\section{Electronegativity set by attachment and ion recombination}

A remote plasma source is fed with F$_2$. Its plasma contains electrons of density $n_e$, negative ions F$^-$ of density $n_-$ and one species of singly charged positive ion of density $n_+$. The feed molecules inside the source have density $n_A$. The electronegativity is defined as
\begin{equation}
a=\frac{n_-}{n_e}.
\label{eq:def}
\end{equation}
The following premises hold throughout.
\begin{itemize}
\item The densities are uniform, and the plasma is quasineutral: $n_+=n_e+n_-$.
\item F$^-$ is made by dissociative attachment, $e+\mathrm{F_2}\to \mathrm{F}+\mathrm{F^-}$, at the rate $k_a n_A n_e$ per unit volume.
\item F$^-$ is lost by recombination with the positive ion, at the rate $k_r n_+n_-$ per unit volume, and by no other process.
\item The source sustains a prescribed $n_e$. The quantities $n_A$, $k_a$ and $k_r$ keep their values when $n_e$ is changed.
\end{itemize}

\subsection*{Problem 1: The balance of negative ions}

Derive the equation that fixes $a$ in the steady state, and identify the one combination of parameters on which $a$ depends.

\paragraph{Solution.}
Each attachment event adds one F$^-$ and each recombination event removes one, so
\begin{equation}
\frac{dn_-}{dt}=k_a n_A n_e-k_r n_+n_- .
\label{eq:rate}
\end{equation}
Quasineutrality and the definition of $a$ give $n_-=a n_e$ and $n_+=(1+a)n_e$. In the steady state the two rates are equal:
\begin{equation}
k_a n_A n_e=k_r\,a(1+a)\,n_e^2 .
\end{equation}
Division by $k_r n_e^2$ yields
\begin{equation}
a(1+a)=\frac{k_a n_A}{k_r n_e}\equiv s,\qquad s=\frac{n_*}{n_e},\qquad n_*=\frac{k_a n_A}{k_r}.
\label{eq:main}
\end{equation}
The electronegativity depends on the single number $s$, the ratio of the density $n_*$ to the electron density. The factor $a$ on the left comes from the negative ions, and the factor $1+a$ from the positive ions with which they recombine.

\subsection*{Problem 2: The physical root and the ion densities}

Solve for $a$. Show that $n_-$ stays below $n_*$ at every electron density.

\paragraph{Solution.}
The quadratic $a^2+a-s=0$ has two roots whose product is $-s<0$. One root is therefore negative and one positive. A ratio of densities cannot be negative, which leaves
\begin{equation}
a=\frac{\sqrt{1+4s}-1}{2}.
\label{eq:root}
\end{equation}
The negative-ion density follows from $n_-=a n_e$ and $n_e=n_*/[a(1+a)]$:
\begin{equation}
n_-=\frac{n_*}{1+a},\qquad n_+=\frac{n_*}{a}.
\label{eq:ions}
\end{equation}
Since $a>0$, the first relation gives $n_-<n_*$. As $n_e\to\infty$, $s$ and $a$ tend to zero and $n_-$ tends to $n_*$. Thus $n_*$ is the ceiling of the F$^-$ density.

The electron density at which electrons and negative ions are equally numerous follows by setting $a=1$ in Eq.~(\ref{eq:main}):
\begin{equation}
n_e=\frac{n_*}{2}.
\label{eq:cross}
\end{equation}

\subsection*{Problem 3: Scaling with electron density}

Find the two limiting power laws for $a(n_e)$ and the logarithmic slope between them. For a prescribed relative error $\delta>0$, find the electron densities at which each power law may be used.

\paragraph{Solution.}
For $a\gg1$ the left side of Eq.~(\ref{eq:main}) tends to $a^2$, and for $a\ll1$ it tends to $a$. Hence
\begin{equation}
a\simeq\sqrt{\frac{n_*}{n_e}}\quad(a\gg1),\qquad
a\simeq\frac{n_*}{n_e}\quad(a\ll1).
\label{eq:limits}
\end{equation}
The strongly electronegative plasma follows $n_e^{-1/2}$ and the weakly electronegative one $n_e^{-1}$.

For the slope, take the logarithm of Eq.~(\ref{eq:main}) and differentiate with respect to $\ln n_e$ at fixed $n_*$:
\begin{equation}
\left(1+\frac{a}{1+a}\right)\frac{d\ln a}{d\ln n_e}=-1
\quad\Longrightarrow\quad
\frac{d\ln a}{d\ln n_e}=-\frac{1+a}{1+2a}.
\label{eq:slope}
\end{equation}
The slope lies between $-1$ and $-1/2$ for every $a>0$, and it equals $-2/3$ at $a=1$. Because $n_-=a n_e$,
\begin{equation}
\frac{d\ln n_-}{d\ln n_e}=1-\frac{1+a}{1+2a}=\frac{a}{1+2a}>0 .
\end{equation}
A higher electron density therefore lowers the ratio $a$ while it raises the density of F$^-$.

The errors of the two power laws follow from $s=a(1+a)$ without further approximation:
\begin{equation}
\frac{\sqrt{s}}{a}=\sqrt{1+\frac1a},\qquad \frac{s}{a}=1+a .
\label{eq:errors}
\end{equation}
Both laws overestimate $a$. The first is within a relative error $\delta$ when $1+1/a\le(1+\delta)^2$, that is, when $a\ge 1/[\delta(2+\delta)]$. The second is within $\delta$ when $a\le\delta$. Insertion of these bounds into $n_e=n_*/[a(1+a)]$ gives
\begin{equation}
n_e\le n_*\,\frac{\delta^2(2+\delta)^2}{(1+\delta)^2}\quad\text{(square-root law)},\qquad
n_e\ge\frac{n_*}{\delta(1+\delta)}\quad\text{(inverse law)}.
\label{eq:bands}
\end{equation}

\subsection*{Problem 4: Approach to the steady state}

At $t=0$ the electron density is already at its prescribed value and F$^-$ is absent. Quasineutrality holds at all times. Find $n_-(t)$ and the time needed to reach a fraction $f<1$ of the steady value.

\paragraph{Solution.}
Let $y=n_-/n_e$ be the instantaneous ratio, and keep $a$ for its steady value. With $u=k_r n_e t$, Eq.~(\ref{eq:rate}) becomes
\begin{equation}
\frac{dy}{du}=a(1+a)-y(1+y)=(a-y)(1+a+y).
\label{eq:riccati}
\end{equation}
For $y\ge0$ the right side is positive below $a$ and negative above it, so every physical starting value moves towards $a$. Partial fractions separate the equation:
\begin{equation}
\frac{1}{1+2a}\left(\frac{1}{a-y}+\frac{1}{1+a+y}\right)dy=du .
\end{equation}
Integration from $y=0$ at $u=0$ gives
\begin{equation}
\frac{a-y}{1+a+y}=\frac{a}{1+a}\,E,\qquad E=e^{-t/\tau},\qquad \tau=\frac{1}{(1+2a)k_r n_e},
\end{equation}
and, solved for $y$,
\begin{equation}
\frac{n_-(t)}{n_e}=\frac{a(1+a)(1-E)}{1+a+aE}.
\label{eq:time}
\end{equation}
Setting $y=fa$ in the relation before Eq.~(\ref{eq:time}) gives the rise time
\begin{equation}
t_f=\tau\,\ln\frac{1+(1+f)a}{(1-f)(1+a)} .
\label{eq:tf}
\end{equation}

\subsection*{Problem 5: F$_2$ at low pressure in a microwave source}

A microwave source fed with F$_2$ runs at 2~Torr. Treat the neutral gas as an ideal mixture of F$_2$ and F that carries the whole pressure. The model uses these assumed parameters: gas temperature $T=$ 1000~K, mole fraction of undissociated F$_2$ $x=$ 0.1, attachment coefficient $k_a=$ 1 × 10⁻⁹~cm$^3$\,s$^{-1}$, recombination coefficient $k_r=$ 1 × 10⁻⁷~cm$^3$\,s$^{-1}$ and electron density $n_e=$ 1 × 10¹²~cm$^{-3}$.

(a) Find $a$ and the ion densities. (b) Decide whether a power law with $\delta=$ 0.1 applies, and tabulate $a$ for other assumed electron densities. (c) Find the effect of doubling $k_a$. (d) Find the time in which F$^-$ reaches the fraction $f=$ 0.9 of its steady density.

\paragraph{Solution.}
(a) The attaching gas is the F$_2$ that remains undissociated, so
\begin{equation}
n_A=\frac{x\,p}{k_B T}.
\end{equation}
This gives $n_A=$ 1.93 × 10¹⁵~cm$^{-3}$ and $n_*=$ 1.93 × 10¹³~cm$^{-3}$. The ratio is $s=$ 19.3, and Eq.~(\ref{eq:root}) yields $a=$ 3.92. The ion densities are $n_-=$ 3.92 × 10¹²~cm$^{-3}$ and $n_+=$ 4.92 × 10¹²~cm$^{-3}$. Negative ions outnumber electrons in this model. By Eq.~(\ref{eq:cross}) the two become equal at $n_e=$ 9.66 × 10¹²~cm$^{-3}$.

(b) Equation~(\ref{eq:bands}) admits the square-root law up to $n_e=$ 7.04 × 10¹¹~cm$^{-3}$ and the inverse law from $n_e=$ 1.76 × 10¹⁴~cm$^{-3}$ upwards. The prescribed density lies between these bounds, so the full root is needed for the chosen $\delta$. In the table, $\beta=d\ln a/d\ln n_e$ is the slope from Eq.~(\ref{eq:slope}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$n_e$ (cm$^{-3}$) & $a$ & $\sqrt{s}$ & $s$ & $\beta$\\
\hline
1 × 10¹¹ & 13.4 & 13.9 & 193 & −0.518\\
1 × 10¹² & 3.92 & 4.39 & 19.3 & −0.557\\
1 × 10¹³ & 0.977 & 1.39 & 1.93 & −0.669\\
1 × 10¹⁴ & 0.166 & 0.439 & 0.193 & −0.876\\
\hline
\end{tabular}
\end{center}

The first row lies in the range of the square-root law. The other three lie between the two ranges, and their slopes move from the neighbourhood of $-1/2$ towards $-1$.

The passage between the two power laws of Eq.~(\ref{eq:limits}) is plotted against the electron density, together with the full root of Eq.~(\ref{eq:root}), at fixed $n_*=$ 1.93 × 10¹³~cm$^{-3}$. The full root follows the square-root law at low $n_e$ and bends towards the inverse law at high $n_e$. Both power laws lie above it throughout.

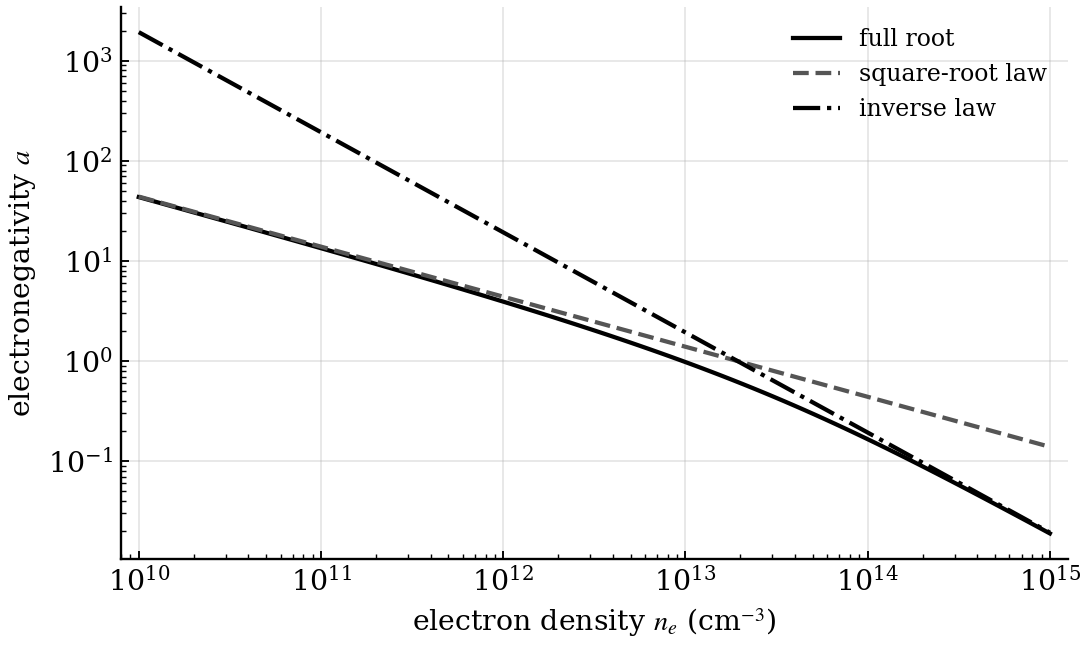

(c) Doubling $k_a$ doubles $s$ at fixed $n_e$. The root becomes $a=$ 5.74, larger by the factor 1.46. This factor lies between $\sqrt2$ and $2$, as it must: $a$ depends on $s$ alone, so $d\ln a/d\ln s=(1+a)/(1+2a)$ lies between $1/2$ and $1$.

(d) The time constant is $\tau=$ 1.13~$\mu$s, and Eq.~(\ref{eq:tf}) gives $t_f=$ 3.21~$\mu$s. After this time the model plasma contains F$^-$ at a density of 3.53 × 10¹²~cm$^{-3}$.